## Largest body thickness that a junctionless double gate can turn off

### Statement

An n-type body of thickness $t$ and uniform donor density $N$ lies between two identical gates held at the same potential. Let $n_i$ be the intrinsic carrier density, $\varepsilon_s$ the permittivity of the body (the relative permittivity times $\varepsilon_0$), $q>0$ the elementary charge and $T$ the temperature. Define

$$V_T=\frac{kT}{q},\qquad \phi_F=V_T\ln\frac{N}{n_i}.$$

If surface inversion pins the band bending at $2\phi_F$, the gates can deplete the whole body under the premises below if and only if

$$\boxed{\,t<t_{\max}=4\sqrt{\frac{\varepsilon_s\phi_F}{qN}}\,}$$

A body with $t>t_{\max}$ keeps a neutral, conducting core of thickness at least $t-t_{\max}$ at every gate voltage.

If the electron density at mid-plane has to fall at least by a factor $r$ below $N$, with $1<r<(N/n_i)^2$, the condition becomes

$$t\le t_r=t_{\max}\sqrt{1-\frac{\ln r}{2\ln(N/n_i)}}.$$

### Premises and conventions

1. **Geometry.** The body is long and wide, and source and drain are at the same potential. The electrostatic potential $\varphi$ then depends on the coordinate $x$ across the film alone. The mid-plane is $x=0$ and the surfaces are $x=\pm t/2$.
2. **Fixed charge.** All donors are ionised. Charge at grain boundaries and other traps is neglected, so the fixed charge density is $+qN$.
3. **Carriers.** Electrons and holes obey Boltzmann statistics and share one Fermi level, set by source and drain. The holes have therefore had time to reach equilibrium. With $n_i\ll N$, the electron density of neutral material is set equal to $N$.
4. **Depletion approximation.** A region is either neutral, or it is depleted and carries the charge density $qN$.
5. **Pinning.** The gates can bring the surface bending to any value from zero to $2\phi_F$. Beyond that point, added gate charge is balanced by a sheet of holes at the surface, and the bending stays at $2\phi_F$.

The bending is counted positive when electrons are repelled:

$$\psi(x)=\varphi_{\text{neutral}}-\varphi(x),\qquad \psi_s=\psi(\pm t/2),\qquad \psi_c=\psi(0).$$

Here $\varphi_{\text{neutral}}$ is the potential of neutral body material at the same Fermi level. This reference remains defined when no neutral material is left in the film.

"Turned off" means that the electron density is below $N$ at every plane of the body.

### Proof

**Step 1: the bending at which the surface inverts.** Boltzmann statistics and the common Fermi level give

$$n=N e^{-\psi/V_T},\qquad p=\frac{n_i^2}{n}=\frac{n_i^2}{N}e^{\psi/V_T}.$$

Inversion is taken to set in when the surface hole density equals the donor density. Setting $p=N$ at $\psi=\psi_s$ gives

$$e^{\psi_s/V_T}=\left(\frac{N}{n_i}\right)^2
\quad\Longrightarrow\quad
\psi_s=2V_T\ln\frac{N}{n_i}=2\phi_F.$$

By premise 5 this is the largest bending available.

**Step 2: depletion from one surface.** Poisson's equation in a depleted region is $\varphi''=-qN/\varepsilon_s$. Since $\psi$ and $\varphi$ differ by a constant and a sign,

$$\psi''=\frac{qN}{\varepsilon_s}.$$

Suppose that a neutral core $|x|\le x_c$ remains. In the core $\psi=0$ and $\psi'=0$. No sheet charge lies at its edge, so both quantities are continuous there. Integrating twice from $x_c$ towards the right-hand surface gives

$$\psi'(x)=\frac{qN}{\varepsilon_s}(x-x_c),\qquad
\psi(x)=\frac{qN}{2\varepsilon_s}(x-x_c)^2.$$

With the depletion width $W=t/2-x_c$, the surface value is

$$\psi_s=\frac{qNW^2}{2\varepsilon_s}
\quad\Longrightarrow\quad
W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN}}.$$

The width increases with $\psi_s$, so its largest value belongs to $\psi_s=2\phi_F$:

$$W_{\max}=\sqrt{\frac{4\varepsilon_s\phi_F}{qN}}=2\sqrt{\frac{\varepsilon_s\phi_F}{qN}}.$$

**Step 3: depletion from both surfaces.** By symmetry, the left-hand surface depletes an equal width. The two regions together can cover at most

$$2W_{\max}=4\sqrt{\frac{\varepsilon_s\phi_F}{qN}}=t_{\max}.$$

If $t>t_{\max}$, a layer of thickness $t-2W_{\max}=t-t_{\max}$ stays neutral at the largest bending. It holds $N(t-t_{\max})$ electrons per unit area, which the gates cannot remove. If $t=t_{\max}$, the depletion regions meet at mid-plane just as the bending reaches its limit. There $\psi_c=0$ and the electron density is still $N$. Neither body is turned off, which proves that $t<t_{\max}$ is necessary.

**Step 4: the condition is sufficient.** Let $t<t_{\max}$. The depletion regions meet when $W=t/2$, which requires the bending

$$\psi_{\text{meet}}=\frac{qNt^2}{8\varepsilon_s}
=2\phi_F\frac{t^2}{t_{\max}^2}<2\phi_F.$$

The second form follows from $t_{\max}^2=16\varepsilon_s\phi_F/(qN)$. Bending is thus left over after the regions have met. From then on the whole body carries the charge density $qN$, and symmetry requires $\psi'(0)=0$. Two integrations from the mid-plane give

$$\psi(x)=\psi_c+\frac{qN}{2\varepsilon_s}x^2,\qquad
\psi_s=\psi_c+\frac{qNt^2}{8\varepsilon_s}.$$

At the largest surface bending, the mid-plane therefore reaches

$$\psi_c=2\phi_F\left(1-\frac{t^2}{t_{\max}^2}\right)>0.$$

Because $\psi$ is smallest at $x=0$, the electron density is largest there. It is below $N$ at mid-plane and hence everywhere, so the body is turned off. This completes the proof of the boxed condition.

**Step 5: a required suppression.** Inserting $\psi_c$ into the Boltzmann factor gives the mid-plane density at the largest bending:

$$\frac{n(0)}{N}=e^{-\psi_c/V_T}
=\left(\frac{n_i}{N}\right)^{2(1-t^2/t_{\max}^2)}.$$

The demand $n(0)\le N/r$ is equivalent to $\psi_c\ge V_T\ln r$, or

$$2\ln\frac{N}{n_i}\left(1-\frac{t^2}{t_{\max}^2}\right)\ge\ln r.$$

Solving for $t$ gives $t\le t_r$, as stated. As $r\to1$, $t_r$ tends to $t_{\max}$. $\square$

### Consequences

**Debye-length form.** With $L_D=\sqrt{\varepsilon_sV_T/(qN)}$, the result reads

$$t_{\max}=4L_D\sqrt{\ln(N/n_i)}.$$

**Dependence on doping.** At fixed $T$, $n_i$ and $\varepsilon_s$, the thickness limit is proportional to $\sqrt{\ln(N/n_i)/N}$. Taking the logarithm and differentiating gives

$$\frac{d\ln t_{\max}}{d\ln N}=-\frac12+\frac{1}{2\ln(N/n_i)}.$$

This is negative for $N>e\,n_i$. The growth of $\phi_F$ with doping then offsets part of the reduction caused by the larger fixed charge, but not all of it.

**Role of the gate insulator.** The proof uses the surface bending and no other property of the gate stack. Insulator thickness and gate work function affect the gate voltage at which a given $\psi_s$ is reached. They do not enter $t_{\max}$ as long as premise 5 holds.

**Effect of the electron charge on $t_r$.** The depletion approximation can be relaxed by keeping the electrons in the space charge, while the inversion holes remain a surface sheet. With $u=\psi/V_T$, Poisson's equation becomes

$$u''=\frac{1-e^{-u}}{L_D^2}.$$

Let $t_r^*$ be the thickness for which this equation gives $n(0)=N/r$ at $\psi_s=2\phi_F$. The mid-plane value is then $u(0)=\ln r>0$, with $u'(0)=0$. Since $u''>0$ for positive $u$, $u$ rises from the mid-plane to the surface, and

$$\frac{1-1/r}{L_D^2}\le u''<\frac{1}{L_D^2}.$$

Integrating twice from $0$ to $t_r^*/2$ yields

$$\left(1-\frac1r\right)\frac{t_r^{*2}}{8L_D^2}
<2\ln\frac{N}{n_i}-\ln r<
\frac{t_r^{*2}}{8L_D^2}.$$

The middle expression equals $t_r^2/(8L_D^2)$, by the definitions of $t_r$ and $L_D$. Therefore

$$t_r<t_r^*<\frac{t_r}{\sqrt{1-1/r}}.$$

Neglecting the electron charge thus makes $t_r$ an underestimate, and the relative error is bounded by a function of $r$ alone.

### Numerical illustration

Consider a model polysilicon film with a donor density of 3 × 10¹⁸ cm⁻³ at 350 K and with grain-boundary charge neglected. The intrinsic density is assumed to be 3 × 10¹¹ cm⁻³ and the relative permittivity is assumed to be 12. The results below belong to this model.

| Quantity | Value |
|---|---|
| Thermal voltage $V_T$ | 30.2 mV |
| $\phi_F$ | 0.486 V |
| Largest bending $2\phi_F$ | 0.972 V |
| Largest depletion width per side $W_{\max}$ | 20.7 nm |
| Thickness limit $t_{\max}$ | 41.5 nm |

The film can be fully depleted if it is thinner than 41.5 nm. If the mid-plane electron density must also fall by a factor $r$ = 10⁴, the largest thickness is $t_r$ = 35.0 nm. For this $r$, the bound derived above shows that keeping the electron charge would raise $t_r$ by a relative amount smaller than $1/\sqrt{1-1/r}-1$ = 0.0050 %.

Step 5 gives the mid-plane electron density at the largest bending, plotted here against the body thickness for $N$ = 3 × 10¹⁸ cm⁻³, $T$ = 350 K, $n_i$ = 3 × 10¹¹ cm⁻³ and a relative permittivity of 12. The density rises with thickness, crosses $N/r$ at $t_r$ = 35.0 nm and reaches $N$ at $t_{\max}$ = 41.5 nm. Beyond this limit it stays at $N$, because a neutral core remains.

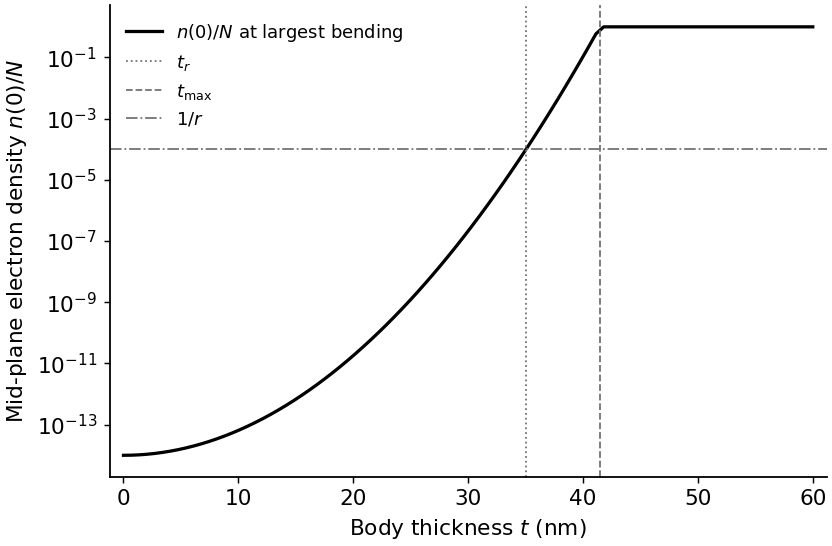

